# Which terms does $t_{2g}^3$ give, and which spin goes with each?

## Question

I am treating Cr³⁺ in Al₂O₃ (ruby) in the cubic limit, with the following model. Three electrons occupy one $t_{2g}$ shell at a site of $O_h$ symmetry. The real orthonormal orbitals $\xi,\eta,\zeta$ transform as $yz,zx,xy$. Other configurations and spin–orbit coupling are left out, and the orbital energy is set to zero. Inversion leaves each orbital unchanged, so every term is even and the rotation group $O$ suffices. Its characters are ($\mathbb 1$ is the identity, and $C_2=C_4^2$):

| $O$ | $\mathbb 1$ | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |

The repulsion integrals are defined by

$$(pq|rs)=\iint p(\mathbf r_1)\,q(\mathbf r_1)\,\frac{e^2}{4\pi\varepsilon_0 r_{12}}\,r(\mathbf r_2)\,s(\mathbf r_2)\,d^3r_1\,d^3r_2 ,$$

with the assumed model values

- $U=(\xi\xi|\xi\xi)$ = 5.0 eV,
- $U'=(\xi\xi|\eta\eta)$ = 3.7 eV,
- $\kappa=(\xi\eta|\xi\eta)$ = 0.6 eV.

Three electrons in six spin orbitals give $\binom63=20$ determinants, whereas $T_2\otimes T_2\otimes T_2$ has dimension 27 before spin is included. How do I obtain the character of the orbital states that the Pauli principle allows for a given total spin $S$? Which terms follow for $t_{2g}^3$, and how far above the lowest term do the others lie?

## Answer

The total spin fixes the permutation symmetry of the spin function, and antisymmetry then fixes that of the orbital function. Projecting onto this symmetry gives the character you need.

Take $n$ electrons in a shell $\Gamma$ whose $d$ orbitals span a space $V$. A symmetry operation $R$ acts on $V$ by a unitary matrix $D(R)$ with trace $\chi(R)$. The Hamiltonian is independent of spin and invariant under the point group, so its terms can be labelled by $S$ and by an irreducible representation of that group.

### 1. The spin selects a Young diagram

The $n$-electron states are the antisymmetric vectors in $V^{\otimes n}\otimes(\mathbb C^2)^{\otimes n}$. By Schur–Weyl duality, the orbital factor decomposes under the unitary group $U(d)$ and the permutation group $\mathfrak S_n$ as

$$V^{\otimes n}=\bigoplus_\lambda V_\lambda\otimes[\lambda]. \tag{1}$$

Here $\lambda$ runs over the partitions of $n$, $[\lambda]$ is the irreducible representation of $\mathfrak S_n$ whose Young diagram has row lengths $\lambda$, and $V_\lambda$ is the corresponding irreducible representation of $U(d)$. For diagrams with more than $d$ rows, $V_\lambda$ is zero.

The same theorem applied to $\mathbb C^2$ gives spin diagrams $\mu$ with at most two rows. Such a diagram carries spin $S=(\mu_1-\mu_2)/2$, so $\mu=[n/2+S,\;n/2-S]$.

The characters of $\mathfrak S_n$ are real, and multiplication by the sign representation transposes a diagram. By character orthogonality, $[\lambda]\otimes[\mu]$ therefore contains the sign representation once if $\lambda$ is the transpose of $\mu$, and otherwise not at all. The transpose has $n/2-S$ rows of length 2 and $2S$ rows of length 1:

$$\lambda=[2^{\,n/2-S},\,1^{2S}]. \tag{2}$$

For each of the $2S+1$ values of $M_S$, the allowed states of spin $S$ thus form one copy of this $V_\lambda$.

### 2. The character of the allowed orbital states

Let $P$ be a permutation in the class $\rho$, which has $m_k$ cycles of length $k$ and contains $g_\rho=n!/\prod_k k^{m_k}m_k!$ elements. In a product basis,

$$\operatorname{tr}\big[P\,D(R)^{\otimes n}\big]=\sum_{i_1,\dots,i_n}D_{i_{P(1)}i_1}\cdots D_{i_{P(n)}i_n}=\prod_k\chi(R^k)^{m_k},$$

because each cycle of length $k$ closes a chain of $k$ matrix elements into $\operatorname{tr}D(R)^k=\chi(R^k)$.

Evaluating the same trace with (1) gives

$$\prod_k\chi(R^k)^{m_k}=\sum_{\lambda}\chi_{V_\lambda}(R)\,\chi^{\lambda}(\rho),$$

where $\chi^\lambda$ is the character of $[\lambda]$. Multiply by $g_\rho/n!$ times the character of the diagram (2) and sum over classes. Orthogonality picks out that diagram and leaves the orbital character for spin $S$:

$$\boxed{\;\chi_S(R)=\frac1{n!}\sum_\rho g_\rho\,\chi^\lambda(\rho)\prod_k\chi(R^k)^{m_k}\;} \tag{3}$$

For $n=2$, the singlet has $\lambda=[2]$ and the triplet has $\lambda=[1^2]$. Equation (3) becomes $\tfrac12[\chi(R)^2\pm\chi(R^2)]$, with the upper sign for the singlet.

### 3. The terms of $t_{2g}^3$

The classes of $\mathfrak S_3$ are the identity, the three transpositions and the two 3-cycles. On these, $[1^3]$ (for $S=3/2$) has characters $1,-1,1$, and $[2,1]$ (for $S=1/2$) has characters $2,0,-1$. Hence

$$\chi_{3/2}(R)=\tfrac16\big[\chi(R)^3-3\chi(R)\chi(R^2)+2\chi(R^3)\big],$$

$$\chi_{1/2}(R)=\tfrac13\big[\chi(R)^3-\chi(R^3)\big].$$

Insert the $T_2$ characters, noting that $C_3^2$ lies in the class of $C_3$ and $C_4^3$ in the class of $C_4$:

| | $\mathbb 1$ | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|---|
| $\chi(R)$ | 3 | 0 | −1 | −1 | 1 |
| $\chi(R^2)$ | 3 | 0 | 3 | −1 | 3 |
| $\chi(R^3)$ | 3 | 3 | −1 | −1 | 1 |
| $\chi_{3/2}(R)$ | 1 | 1 | 1 | −1 | −1 |
| $\chi_{1/2}(R)$ | 8 | −1 | 0 | 0 | 0 |

The quartet row is the character of $A_2$. In the doublet row, an irreducible representation $\gamma$ occurs with multiplicity

$$a_\gamma=\frac1{24}\sum_R\chi_\gamma(R)\,\chi_{1/2}(R)=\frac{\chi_\gamma(\mathbb 1)-\chi_\gamma(C_3)}{3}.$$

This is 0 for $A_1$ and $A_2$, and 1 for each of $E$, $T_1$ and $T_2$. Therefore

$$\boxed{\;t_{2g}^3\;\to\;{}^4A_{2g}+{}^2E_g+{}^2T_{1g}+{}^2T_{2g}\;}$$

The terms hold $4+4+6+6=20$ states, equal to the number of determinants.

### 4. The energies

Each $C_2$ reverses the sign of two of the three orbitals. An integral $(pq|rs)$ therefore vanishes unless every orbital appears in it an even number of times. The threefold rotations permute the orbitals cyclically, so the remaining integrals are $(pp|pp)=U$, $(pp|qq)=U'$ and $(pq|pq)=(pq|qp)=\kappa$, with $p\ne q$.

**One electron in each orbital.** These 8 determinants are invariant under all three $C_2$, whereas each of the other 12 changes sign under two of them. In $A_2$ and $E$ the character of $C_2$ equals the dimension, so $C_2$ acts as the identity. The 8 determinants therefore span ${}^4A_{2g}$ and ${}^2E_g$.

By the Slater–Condon rules, each pair of singly occupied orbitals contributes $U'-\kappa P_{pq}$. The operator $P_{pq}=\tfrac12+2\,\mathbf s_p\cdot\mathbf s_q$ exchanges their spins, which are measured in units of $\hbar$. The three pairs give $\sum P_{pq}=S(S+1)-\tfrac34$, which is 3 for the quartet and 0 for the doublet. The energies are

$$\mathcal E({}^4A_{2g})=3U'-3\kappa,\qquad \mathcal E({}^2E_g)=3U'.$$

**One orbital doubly occupied.** The other 12 determinants form six equivalent pairs, labelled by the orbital and spin of the unpaired electron. For the pair $|\xi{\uparrow}\,\xi{\downarrow}\,\zeta{\uparrow}|$ and $|\eta{\uparrow}\,\eta{\downarrow}\,\zeta{\uparrow}|$, the Slater–Condon rules give

$$H=\begin{pmatrix}U+2U'-\kappa&\kappa\\\kappa&U+2U'-\kappa\end{pmatrix}.$$

The eigenvectors are the sum and the difference of the two determinants.

A fourfold rotation about $z$ sends $\xi\to-\eta$, $\eta\to\xi$ and $\zeta\to-\zeta$. It multiplies the sum by $-1$ and the difference by $+1$. The other two orbital components of each term are interchanged up to sign and add nothing to the trace, so these factors equal the characters of $C_4$. The sum thus belongs to $T_2$ and the difference to $T_1$:

$$\mathcal E({}^2T_{2g})=U+2U',\qquad \mathcal E({}^2T_{1g})=U+2U'-2\kappa.$$

### 5. The numbers

The lowest term is the quartet, with

$$\mathcal E({}^4A_{2g})=3U'-3\kappa=9.30\ \text{eV}.$$

Subtracting its energy gives the excitation energies $\Delta\mathcal E$. With $U-U'$ = 1.30 eV and $\kappa$ = 0.6 eV, these and the equivalent photon wavelengths are:

| Term | Formula for $\Delta\mathcal E$ | $\Delta\mathcal E$ | $hc/\Delta\mathcal E$ |
|---|---|---|---|
| ${}^2E_g$ | $3\kappa$ | 1.80 eV | 689 nm |
| ${}^2T_{1g}$ | $U-U'+\kappa$ | 1.90 eV | 653 nm |
| ${}^2T_{2g}$ | $U-U'+3\kappa$ | 3.10 eV | 400 nm |

The two lowest doublets are separated by $U-U'-2\kappa$ = 0.10 eV, and they coincide when $U-U'=2\kappa$. These energies are those of the model with its assumed integrals. The list of terms, ${}^4A_{2g}+{}^2E_g+{}^2T_{1g}+{}^2T_{2g}$, follows from cubic symmetry and antisymmetry and is independent of $U$, $U'$ and $\kappa$.

Subtracting the energy of ${}^4A_{2g}$ gave the three excitation energies, which are plotted here against $\kappa$ with $U-U'$ held at 1.30 eV. The ${}^2E_g$ and ${}^2T_{2g}$ lines rise in parallel with slope 3, whereas ${}^2T_{1g}$ starts together with ${}^2T_{2g}$ and rises with slope 1, so that it crosses ${}^2E_g$ at $\kappa$ = 0.65 eV. The assumed $\kappa$ = 0.6 eV lies just below this crossing, which is why ${}^2E_g$ is the lowest doublet and ${}^2T_{1g}$ lies close above it.

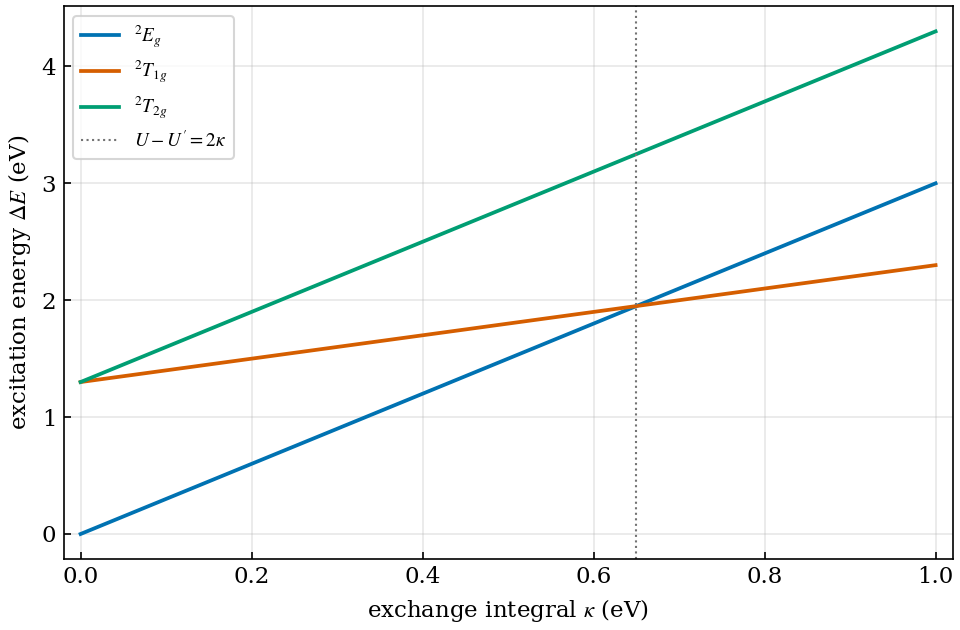

